# Coherent states of cyclotron motion and the von Neumann lattice

## Premises and conventions

An electron of mass $m_e$ and charge $-e$, with $e>0$, moves in vacuum in a uniform, static magnetic field $\mathbf B=B\hat{\mathbf z}$, with $B>0$. Its motion is nonrelativistic, no other force acts on it, and its coupling to the radiation field is left out. The spin and the motion along the field then contribute terms to the Hamiltonian that commute with the transverse part. We omit these terms and take as states the square-integrable functions on the unbounded $xy$ plane. In the symmetric gauge,

$$
H=\frac{\Pi_x^2+\Pi_y^2}{2m_e},\qquad \boldsymbol\Pi=-i\hbar\nabla+e\mathbf A,\qquad \mathbf A=\frac B2(-y,x). \tag{1}
$$

The cyclotron frequency and the magnetic length are

$$
\omega_c=\frac{eB}{m_e},\qquad \ell=\sqrt{\frac{\hbar}{eB}}. \tag{2}
$$

A bar denotes complex conjugation. For two vectors in the plane, $\mathbf R\times\mathbf R'$ means the number $R_xR'_y-R_yR'_x$. For a complex variable $\beta$, the area element is $d^2\beta=d(\operatorname{Re}\beta)\,d(\operatorname{Im}\beta)$.

## Two independent oscillators

Equation (1) gives $[x,\Pi_x]=[y,\Pi_y]=i\hbar$ and

$$
[\Pi_x,\Pi_y]=-i\hbar e(\partial_xA_y-\partial_yA_x)=-i\hbar eB .
$$

Split the position into a cyclotron coordinate $\boldsymbol\eta$ and a guiding centre $(X,Y)$:

$$
\eta_x=\frac{\Pi_y}{eB},\quad \eta_y=-\frac{\Pi_x}{eB},\qquad X=x-\eta_x,\quad Y=y-\eta_y. \tag{3}
$$

The guiding centre commutes with both components of $\boldsymbol\Pi$. Indeed $[X,\Pi_x]=i\hbar-[\Pi_y,\Pi_x]/eB=0$ and $[Y,\Pi_y]=i\hbar+[\Pi_x,\Pi_y]/eB=0$, while $[X,\Pi_y]$ and $[Y,\Pi_x]$ vanish term by term. Hence $X$ and $Y$ commute with $\boldsymbol\eta$ and with $H$, and they are constants of the motion. Because $x=X+\eta_x$ and $y=Y+\eta_y$ commute with each other, the commutators of the two pairs are opposite:

$$
[\eta_x,\eta_y]=-i\ell^2,\qquad [X,Y]=i\ell^2. \tag{4}
$$

Each pair therefore defines an oscillator,

$$
a=\frac{\eta_x-i\eta_y}{\sqrt2\,\ell},\qquad b=\frac{X+iY}{\sqrt2\,\ell}, \tag{5}
$$

with $[a,a^\dagger]=[b,b^\dagger]=1$ and $[a,b]=[a,b^\dagger]=0$. Equations (1) to (3) give $H=\hbar\omega_c\,\eta^2/2\ell^2$, and Eq. (4) gives $a^\dagger a=(\eta^2-\ell^2)/2\ell^2$. Thus

$$
H=\hbar\omega_c\left(a^\dagger a+\tfrac12\right). \tag{6}
$$

To obtain wave functions, introduce the dimensionless complex coordinate $w=(x+iy)/\sqrt2\,\ell$, for which $\partial_w=(\ell/\sqrt2)(\partial_x-i\partial_y)$. Inserting Eqs. (1) and (3) into Eq. (5) yields

$$
a=\frac{\bar w}{2}+\partial_w,\quad a^\dagger=\frac w2-\partial_{\bar w},\quad b=\frac w2+\partial_{\bar w},\quad b^\dagger=\frac{\bar w}{2}-\partial_w. \tag{7}
$$

The equations $a\psi=b\psi=0$ fix both first derivatives of $\psi$. Their normalised solution is, up to a phase,

$$
\psi_{00}=\frac{\mathrm e^{-|w|^2/2}}{\sqrt{2\pi\ell^2}}=\frac{\mathrm e^{-r^2/4\ell^2}}{\sqrt{2\pi\ell^2}} .
$$

Calling this state $|0,0\rangle$, we build the orthonormal states

$$
|n,m\rangle=\frac{(a^\dagger)^n(b^\dagger)^m}{\sqrt{n!\,m!}}\,|0,0\rangle,\qquad n,m=0,1,2,\dots \tag{8}
$$

On a function of the form $G(w,\bar w)\psi_{00}$, the raising operators act on the prefactor as

$$
a^\dagger:\ G\mapsto(w-\partial_{\bar w})G,\qquad b^\dagger:\ G\mapsto(\bar w-\partial_w)G. \tag{9}
$$

The prefactor of $|n,m\rangle$ is consequently a polynomial whose term of highest degree is proportional to $w^n\bar w^m$. Linear combinations of these prefactors give every polynomial in $x$ and $y$, so the states (8) form a basis, by the completeness of the Hermite functions. The states with a given $n$ span the $n$th Landau level, of energy $\hbar\omega_c(n+\tfrac12)$, and $m$ labels its degeneracy.

## Joint eigenstates of $a$ and $b$

For any two complex numbers $\alpha$ and $\beta$, define the coherent state

$$
|\alpha;\beta\rangle=\mathrm e^{-(|\alpha|^2+|\beta|^2)/2}\,\mathrm e^{\alpha a^\dagger}\mathrm e^{\beta b^\dagger}|0,0\rangle
=\mathrm e^{-(|\alpha|^2+|\beta|^2)/2}\sum_{n,m}\frac{\alpha^n\beta^m}{\sqrt{n!\,m!}}\,|n,m\rangle. \tag{10}
$$

The exponential series shows that its norm is 1. From $a|n,m\rangle=\sqrt n\,|n-1,m\rangle$ and $b|n,m\rangle=\sqrt m\,|n,m-1\rangle$, a shift of the summation index gives

$$
a|\alpha;\beta\rangle=\alpha|\alpha;\beta\rangle,\qquad b|\alpha;\beta\rangle=\beta|\alpha;\beta\rangle .
$$

Conversely, these two equations require the coefficients of a joint eigenstate to obey $\sqrt{n+1}\,c_{n+1,m}=\alpha c_{nm}$ and $\sqrt{m+1}\,c_{n,m+1}=\beta c_{nm}$. All coefficients then follow from $c_{00}$, so the joint eigenstate is unique up to a constant factor.

The wave function follows from Eq. (9). On a prefactor that depends on $\bar w$ alone, $b^\dagger$ is multiplication by $\bar w$, so $\mathrm e^{\beta b^\dagger}$ turns the prefactor 1 into $\mathrm e^{\beta\bar w}$. On $\mathrm e^{\beta\bar w}$ times any function of $w$, the operator $a^\dagger$ is multiplication by $w-\beta$, so $\mathrm e^{\alpha a^\dagger}$ supplies the factor $\mathrm e^{\alpha(w-\beta)}$. Therefore

$$
\psi_{\alpha\beta}(\mathbf r)=\frac{1}{\sqrt{2\pi\ell^2}}\exp\!\left[-\frac{|w|^2+|\alpha|^2+|\beta|^2}{2}+\alpha w+\beta\bar w-\alpha\beta\right]. \tag{11}
$$

Twice the real part of the exponent is a complete square:

$$
-|w|^2-|\alpha|^2-|\beta|^2+2\operatorname{Re}(\alpha w+\beta\bar w-\alpha\beta)=-|w-\beta-\bar\alpha|^2 .
$$

The probability density is thus

$$
|\psi_{\alpha\beta}(\mathbf r)|^2=\frac{1}{2\pi\ell^2}\exp\!\left(-|w-\beta-\bar\alpha|^2\right). \tag{12}
$$

It is the density of $\psi_{00}$, moved to the point $w=\beta+\bar\alpha$. Its variance along each axis is $\ell^2$, whatever the values of $\alpha$ and $\beta$.

The two oscillators contribute equally to this variance. With $X=\ell(b+b^\dagger)/\sqrt2$, normal ordering gives

$$
\langle X^2\rangle=\frac{\ell^2}{2}\left\langle b^2+b^{\dagger2}+2b^\dagger b+1\right\rangle=\langle X\rangle^2+\frac{\ell^2}{2}.
$$

The same steps give the variance $\ell^2/2$ for $Y$, $\eta_x$ and $\eta_y$. The state (10) is a product of states of the two oscillators, so the variances of $X$ and $\eta_x$ add to that of $x$. Moreover $\Delta X\,\Delta Y=\Delta\eta_x\,\Delta\eta_y=\ell^2/2$, which is the smallest value that the uncertainty relation allows for the commutators (4).

## Circular motion without spreading

Under the Hamiltonian (6), the term $|n,m\rangle$ in Eq. (10) acquires the phase $\mathrm e^{-i\omega_c(n+1/2)t}$. Since the levels are equally spaced, the part of this phase that depends on $n$ can be absorbed into $\alpha^n$:

$$
\mathrm e^{-iHt/\hbar}|\alpha;\beta\rangle=\mathrm e^{-i\omega_ct/2}\,|\alpha\mathrm e^{-i\omega_ct};\beta\rangle. \tag{13}
$$

A coherent state thus remains a coherent state. Replacing $\alpha$ by $\alpha\mathrm e^{-i\omega_ct}$ in Eq. (12) and returning to dimensional coordinates gives the first main result,

$$
\boxed{\;|\psi(\mathbf r,t)|^2=\frac{1}{2\pi\ell^2}\exp\!\left[-\frac{|\mathbf r-\mathbf r_{\rm cl}(t)|^2}{2\ell^2}\right]\;} \tag{14}
$$

where

$$
x_{\rm cl}+iy_{\rm cl}=\sqrt2\,\ell\left(\beta+\bar\alpha\,\mathrm e^{i\omega_ct}\right). \tag{15}
$$

Differentiating Eq. (15) twice gives $\ddot x_{\rm cl}=-\omega_c\dot y_{\rm cl}$ and $\ddot y_{\rm cl}=\omega_c\dot x_{\rm cl}$. These are the components of the Lorentz equation $m_e\ddot{\mathbf r}=-e\,\dot{\mathbf r}\times\mathbf B$. The packet therefore follows a classical orbit, anticlockwise as seen from positive $z$, and keeps its shape and width at all times. The orbit has its centre at $\sqrt2\,\ell\,(\operatorname{Re}\beta,\operatorname{Im}\beta)$ and has the radius

$$
r_c=\sqrt2\,|\alpha|\,\ell. \tag{16}
$$

Summing the squared coefficients of Eq. (10) over $m$ gives the probability of finding the electron in level $n$. It is the Poisson distribution $\mathrm e^{-|\alpha|^2}|\alpha|^{2n}/n!$, whose mean and variance both equal $|\alpha|^2$. Hence

$$
\langle H\rangle=\hbar\omega_c\left(|\alpha|^2+\tfrac12\right)=\tfrac12m_e\omega_c^2r_c^2+\tfrac12\hbar\omega_c,\qquad \Delta H=\hbar\omega_c|\alpha|. \tag{17}
$$

The mean energy is the classical kinetic energy on the orbit plus the zero-point energy, and it does not depend on $\beta$.

## Guiding-centre states

Now fix a Landau level $n$ and make the guiding-centre oscillator alone coherent. For each point $\mathbf R$ of the plane define

$$
|\mathbf R\rangle=\mathrm e^{-|\beta|^2/2}\sum_m\frac{\beta^m}{\sqrt{m!}}\,|n,m\rangle,\qquad \beta=\frac{R_x+iR_y}{\sqrt2\,\ell}. \tag{18}
$$

This is a normalised stationary state with $\langle X\rangle=R_x$ and $\langle Y\rangle=R_y$. For $n=0$ it is the state $|0;\beta\rangle$, a Gaussian at rest at $\mathbf R$.

The overlap of two such states in the same level is again an exponential series:

$$
\langle\mathbf R|\mathbf R'\rangle=\exp\!\left(-\tfrac12|\beta|^2-\tfrac12|\beta'|^2+\bar\beta\beta'\right).
$$

The exponent has the real part $-|\beta-\beta'|^2/2$ and the imaginary part $\operatorname{Im}(\bar\beta\beta')=\mathbf R\times\mathbf R'/2\ell^2$. This gives the second main result,

$$
\langle\mathbf R|\mathbf R'\rangle=\exp\!\left[-\frac{|\mathbf R-\mathbf R'|^2}{4\ell^2}+i\,\frac{\mathbf R\times\mathbf R'}{2\ell^2}\right],\qquad
\boxed{\;|\langle\mathbf R|\mathbf R'\rangle|^2=\mathrm e^{-|\mathbf R-\mathbf R'|^2/2\ell^2}\;} \tag{19}
$$

The overlap is independent of $n$, and it does not vanish for any separation. No two guiding-centre states of one level are orthogonal.

Taken together, these states nevertheless resolve the level. In polar coordinates $\beta=\varrho\,\mathrm e^{i\chi}$, the integral over $\chi$ removes the terms with $m\ne m'$ and the integral over $\varrho$ is a gamma function, so that

$$
\int\frac{d^2\beta}{\pi}\,\mathrm e^{-|\beta|^2}\beta^m\bar\beta^{m'}=m!\,\delta_{mm'}. \tag{20}
$$

With $d^2R=2\ell^2\,d^2\beta$, it follows that

$$
\int\frac{d^2R}{2\pi\ell^2}\,|\mathbf R\rangle\langle\mathbf R|=\sum_m|n,m\rangle\langle n,m|, \tag{21}
$$

which is the projector on level $n$. Every state of the level is therefore a continuous superposition of guiding-centre states.

## Lattices of guiding-centre states

Restrict $\mathbf R$ to a Bravais lattice with primitive vectors $\mathbf R_1$ and $\mathbf R_2$ and cell area $S=|\mathbf R_1\times\mathbf R_2|>0$. We say that the lattice states *span* the level if their finite linear combinations approximate every state of the level arbitrarily well in norm. By the projection theorem for Hilbert spaces, this holds if and only if no nonzero state of the level is orthogonal to all of them. In the $\beta$ plane the cell area is

$$
s=\frac{S}{2\ell^2}, \tag{22}
$$

so $S=2\pi\ell^2$ corresponds to $s=\pi$.

### Reduction to entire functions

Let $|\phi\rangle=\sum_mc_m|n,m\rangle$ be a state of the level. By Eq. (18),

$$
\langle\phi|\mathbf R\rangle=\mathrm e^{-|\beta|^2/2}f(\beta),\qquad f(\beta)=\sum_m\frac{\bar c_m\,\beta^m}{\sqrt{m!}}. \tag{23}
$$

The Cauchy–Schwarz inequality bounds the sum of the moduli of the terms by $\|\phi\|\,\mathrm e^{|\beta|^2/2}$. The series thus converges for every $\beta$, and $f$ is an entire function. Equation (20) gives

$$
\|f\|^2\equiv\int\frac{d^2\beta}{\pi}\,\mathrm e^{-|\beta|^2}|f(\beta)|^2=\sum_m|c_m|^2=\langle\phi|\phi\rangle. \tag{24}
$$

Conversely, the Taylor coefficients of any entire function with $\|f\|<\infty$ define a normalisable state through Eq. (23). That state is orthogonal to $|\mathbf R\rangle$ when $f$ vanishes at the corresponding $\beta$. The lattice states therefore fail to span the level if and only if some nonzero entire function of finite norm vanishes at all lattice points.

For real $\chi$ and complex $\gamma$, the invertible maps

$$
f(\beta)\mapsto f(\mathrm e^{i\chi}\beta),\qquad f(\beta)\mapsto\mathrm e^{-\bar\gamma\beta-|\gamma|^2/2}f(\beta+\gamma)
$$

preserve the norm (24), as a change of integration variable shows. They rotate and translate the zeros of $f$. We may therefore put any chosen lattice point at the origin and one primitive vector along the real axis. The lattice points are then $\beta=d\,(j+k\tau)$, with integers $j$ and $k$, where $d>0$, $\operatorname{Im}\tau>0$ and $s=d^2\operatorname{Im}\tau$.

### A function whose zeros are the lattice

Put $u=\beta/d$ and define the theta function

$$
\theta(u)=\sum_{k=-\infty}^{\infty}(-1)^k\exp\!\left[i\pi\tau\left(k+\tfrac12\right)^2+i\pi(2k+1)u\right]. \tag{25}
$$

Since $\operatorname{Im}\tau>0$, the terms fall off as a Gaussian in $k$ and the sum is entire. It is not identically zero, because its Fourier coefficients do not vanish. The substitution $k\to-1-k$ shows that $\theta$ is odd, so $\theta(0)=0$. Replacing $u$ by $u+1$ changes the sign of each term. Replacing $u$ by $u+\tau$ and using $(k+\tfrac12)^2+2(k+\tfrac12)=(k+\tfrac32)^2-1$ shifts the summation index by one. Thus

$$
\theta(u+1)=-\theta(u),\qquad \theta(u+\tau)=-\mathrm e^{-i\pi\tau-2\pi iu}\,\theta(u). \tag{26}
$$

It follows that $\theta$ vanishes at every point $u=j+k\tau$.

To count all its zeros, integrate $\theta'/\theta$ anticlockwise around a cell whose boundary avoids them. By Eq. (26), $\theta'/\theta$ is unchanged under $u\to u+1$ and decreases by $2\pi i$ under $u\to u+\tau$. The two sides parallel to $\tau$ cancel, and the two sides of unit length together contribute $2\pi i$. By the argument principle each cell contains one zero, counted with multiplicity. The zeros of $\theta$ are therefore simple, and they are the lattice points and no others.

Now define the entire function

$$
g(\beta)=\mathrm e^{\pi\beta^2/2s}\,\theta(\beta/d), \tag{27}
$$

which has the same zeros, and write its squared modulus as

$$
|g(\beta)|^2=U(\beta)\,\mathrm e^{\pi|\beta|^2/s}. \tag{28}
$$

Using $\operatorname{Re}\beta^2-|\beta|^2=-2(\operatorname{Im}\beta)^2$ and $s=d^2\operatorname{Im}\tau$, we find

$$
U=|\theta(u)|^2\exp\!\left[-\frac{2\pi(\operatorname{Im}u)^2}{\operatorname{Im}\tau}\right]. \tag{29}
$$

Neither factor changes under $u\to u+1$. Under $u\to u+\tau$, Eq. (26) multiplies $|\theta|^2$ by $\exp(2\pi\operatorname{Im}\tau+4\pi\operatorname{Im}u)$, while the Gaussian is multiplied by the reciprocal of this factor. So $U$ has the periodicity of the lattice. Being continuous, it has a finite maximum $U_{\max}$, and it is positive except at the lattice points.

Equation (28) ties the growth of $g$ to the density of its zeros: the smaller the cell, the faster $|g|^2$ grows. The norm (24) sets this growth against the fixed weight $\mathrm e^{-|\beta|^2}$.

### Cells larger than $2\pi\ell^2$

For $s>\pi$ the weight prevails:

$$
\|g\|^2=\int\frac{d^2\beta}{\pi}\,U(\beta)\,\mathrm e^{-(1-\pi/s)|\beta|^2}\le\frac{U_{\max}}{1-\pi/s}. \tag{30}
$$

The function $g$ thus defines a normalisable state that is orthogonal to every lattice state, and the lattice does not span the level. The functions $\beta g,\ \beta^2g,\dots$ also have finite norm and vanish on the lattice. They are linearly independent, so the missing subspace has infinite dimension.

### Cells no larger than $2\pi\ell^2$

For $s\le\pi$ we must exclude every nonzero function of finite norm that vanishes on the lattice. The following lemma does this.

**Lemma.** Let $W(\beta)=1/(1+|\beta|^2)$. If $h$ is entire and $J=\int|h|^2\,UW\,d^2\beta$ is finite, then $h=0$.

*Proof.* We first remove the factor $U$. Choose $\delta>0$ smaller than a quarter of the shortest lattice vector. Surround each lattice point with an open disc of radius $\delta$ and with a ring of radii $\delta$ and $2\delta$. The rings overlap neither one another nor any disc. Outside the discs $U$ is continuous, periodic and positive, so it has a lower bound $U_{\min}>0$ there. The integral of $|h|^2W$ over this outer region, which includes the rings, is at most $J/U_{\min}$.

About a lattice point $\beta_0$, expand $h=\sum_jh_j(\beta-\beta_0)^j$. The angular integration removes the cross terms, leaving

$$
\int_{\varrho_1<|\beta-\beta_0|<\varrho_2}|h|^2\,d^2\beta=\pi\sum_j|h_j|^2\,\frac{\varrho_2^{2j+2}-\varrho_1^{2j+2}}{j+1}.
$$

Term $j$ is $4^{j+1}-1\ge3$ times as large for the ring as for the disc. Furthermore, a point $\beta$ of the disc and a point $\beta'$ of its ring are at most $3\delta$ apart. Hence $|\beta'|^2\le2|\beta|^2+18\delta^2$, and $W(\beta)\le KW(\beta')$ with $K=2+18\delta^2$. The integral of $|h|^2W$ over a disc is therefore at most $K/3$ times the integral over its ring. Summing over all lattice points gives

$$
\int|h|^2\,W\,d^2\beta\le\left(1+\frac K3\right)\frac{J}{U_{\min}}<\infty .
$$

With the expansion of $h$ about the origin, the left side equals

$$
2\pi\sum_j|h_j|^2\int_0^\infty\frac{\varrho^{2j+1}}{1+\varrho^2}\,d\varrho .
$$

Each radial integral diverges, the one with $j=0$ logarithmically. The sum can be finite only if every $h_j$ is zero, which proves the lemma.

Now let $s\le\pi$, and let $f$ have finite norm and vanish at all lattice points, with the possible exception of the origin. Since the zeros of $g$ are simple, $h=\beta f/g$ is entire. Equation (28) gives

$$
|h|^2\,UW=\frac{|\beta|^2}{1+|\beta|^2}\,|f|^2\,\mathrm e^{-\pi|\beta|^2/s}\le|f|^2\,\mathrm e^{-|\beta|^2}, \tag{31}
$$

so $J\le\pi\|f\|^2$. By the lemma $h=0$, and hence $f=0$. The lattice states span the level, even when the state at the origin is left out. Together with Eq. (30), this proves the third main result, for every level and every shape of the cell:

$$
\boxed{\;\text{the lattice states span the level if and only if}\quad S\le2\pi\ell^2\;} \tag{32}
$$

### The von Neumann lattice

A lattice with $S=2\pi\ell^2$ is called a von Neumann lattice. The magnetic flux through its cell is one flux quantum,

$$
BS=2\pi\ell^2B=\frac{2\pi\hbar}{e}. \tag{33}
$$

Its number of points per unit area, $1/2\pi\ell^2$, equals the weight per unit area in the continuous resolution (21). Criterion (32) thus demands at least one lattice state per flux quantum.

Since any lattice point can serve as the origin, Eq. (31) shows that any one state can be removed from a von Neumann lattice without loss of completeness. Two cannot be removed. If the states at the distinct points $\beta_1$ and $\beta_2$ are left out, the entire function $f=g/[(\beta-\beta_1)(\beta-\beta_2)]$ vanishes at all the remaining points. At $s=\pi$ it satisfies

$$
|f|^2\,\mathrm e^{-|\beta|^2}=\frac{U(\beta)}{|\beta-\beta_1|^2\,|\beta-\beta_2|^2}.
$$

This function is continuous, and at large $|\beta|$ it is bounded by a constant times $|\beta|^{-4}$. So $f$ has finite norm and defines a state orthogonal to the remaining ones. In this sense the von Neumann lattice is overcomplete by one state.

For $s<\pi$, any finite number of states can be removed. Let $p(\beta)$ be a polynomial with its zeros at the removed points, and take $h=pf/g$. The factor $|p|^2\exp[-(\pi/s-1)|\beta|^2]$ is bounded, so $J$ is again finite and the lemma gives $f=0$.

### What a sparse square lattice misses

For $s>\pi$, the state defined by $g$ is orthogonal to the span of the lattice states. Projecting on it and using Eqs. (23) and (28) shows that the squared norm of the part of $|\mathbf R\rangle$ outside the span is at least

$$
Q(\beta)=\frac{U(\beta)\,\mathrm e^{-(1-\pi/s)|\beta|^2}}{\|g\|^2}. \tag{34}
$$

For a square lattice, $\tau=i$ and $s=d^2$. Write $u=u_1+iu_2$ and multiply the series (25), with index $k$, by its conjugate, with index $k'$. The integers $\mu=k-k'$ and $\nu=k+k'+1$ run over all pairs with odd sum, and Eq. (30) becomes

$$
\|g\|^2=\frac s\pi\sum_{\mu+\nu\ \rm odd}(-1)^\mu\,\mathrm e^{-\pi(\mu^2+\nu^2)/2}\int du_1\,\mathrm e^{2\pi i\mu u_1-(s-\pi)u_1^2}\int du_2\,\mathrm e^{-2\pi\nu u_2-(s+\pi)u_2^2}.
$$

The two Gaussian integrals give

$$
\|g\|^2=\frac{s}{\sqrt{s^2-\pi^2}}\sum_{\mu+\nu\ \rm odd}(-1)^\mu\exp\!\left[-\frac\pi2\left(\frac{\mu^2}{\lambda}+\lambda\nu^2\right)\right],\qquad \lambda=\frac{s-\pi}{s+\pi}. \tag{35}
$$

At the centre of a cell next to the origin, $u=(1+i)/2$ and $|\beta|^2=s/2$. There the series (25) reduces to $i\,\mathrm e^{\pi/4}\sum_k\mathrm e^{-\pi k^2}$, and Eqs. (29) and (34) give

$$
Q_{\rm centre}=\frac{\mathrm e^{-(s-\pi)/2}}{\|g\|^2}\left(\sum_{k=-\infty}^{\infty}\mathrm e^{-\pi k^2}\right)^2. \tag{36}
$$

Because the origin can be put at any lattice point, this bound holds at the centre of every cell.

## A single electron at 5 T

Take one electron in vacuum in a field of 5 T. Equation (2) gives a cyclotron frequency $\omega_c/2\pi$ of 140 GHz, a level spacing $\hbar\omega_c$ of 0.579 meV and a magnetic length of 11.5 nm.

Let the cyclotron mode be in a coherent state whose mean quantum number $|\alpha|^2$ is 100. By Eq. (16) the packet circles at a radius of 162 nm. One revolution takes 7.14 ps, and the speed $\omega_cr_c$ is 4.76 × 10⁻⁴ times the speed of light. The standard deviation of the density (14) along each axis stays at 11.5 nm, so the radius is 14.1 times this width at all times. By Eq. (17) the mean energy is 58.2 meV and its standard deviation is 5.79 meV.

In the same field the von Neumann cell has an area $2\pi\ell^2$ of 827 nm², which corresponds to 1.21 × 10¹¹ states per cm² in each level. A square von Neumann lattice has a spacing $\sqrt{2\pi}\,\ell$ of 28.8 nm, and the squared overlap of nearest neighbours is $\mathrm e^{-\pi}$. The table applies Eqs. (19) and (32) to this lattice, to a denser square lattice and to a sparser one.

| Spacing (nm) | $S/2\pi\ell^2$ | Squared overlap of nearest neighbours | Spans the level? |
|---|---|---|---|
| 25 | 0.756 | 0.0931 | yes, also with any finite number of states removed |
| 28.8 | 1 | 0.0432 | yes, also with one state removed, but not two |
| 35 | 1.48 | 0.00954 | no |

For the sparsest of the three, $s$ is 4.65, and Eq. (35) gives the value 2.17 for $\|g\|^2$. Equation (36) then gives 0.255 for $Q_{\rm centre}$. An electron in a guiding-centre state at the centre of a cell has at least this probability of being found outside the subspace spanned by all the states of that lattice.

Why does $g$ define a missing state for only the sparsest of the three lattices? The figure shows the integrand $|g|^2\mathrm e^{-|\beta|^2}$ of the norm (24) for each of them at 5 T, along the line $u=u_1+i/2$ through a row of cell centres. At a spacing of 35 nm it falls off under a Gaussian envelope and the norm is finite, whereas it is periodic at the von Neumann spacing of 28.8 nm and grows at 25 nm, so that in these two cases $g$ cannot be normalised.

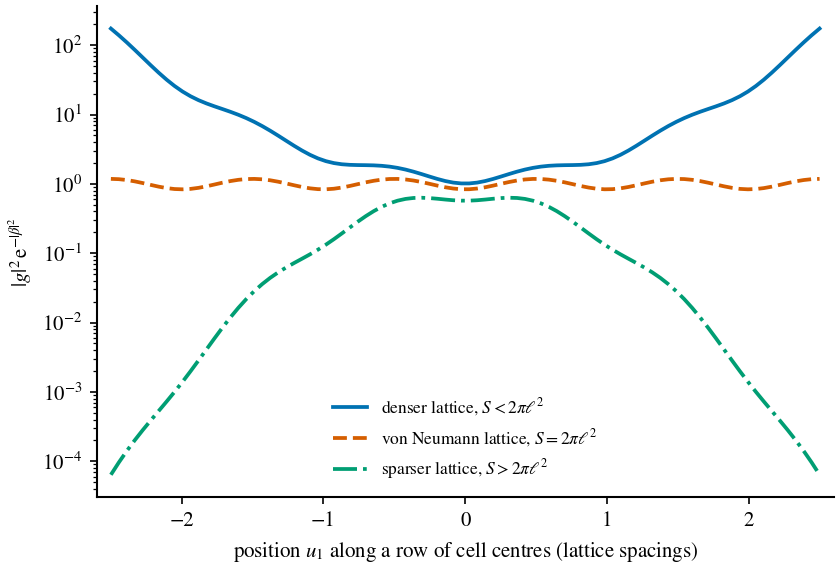

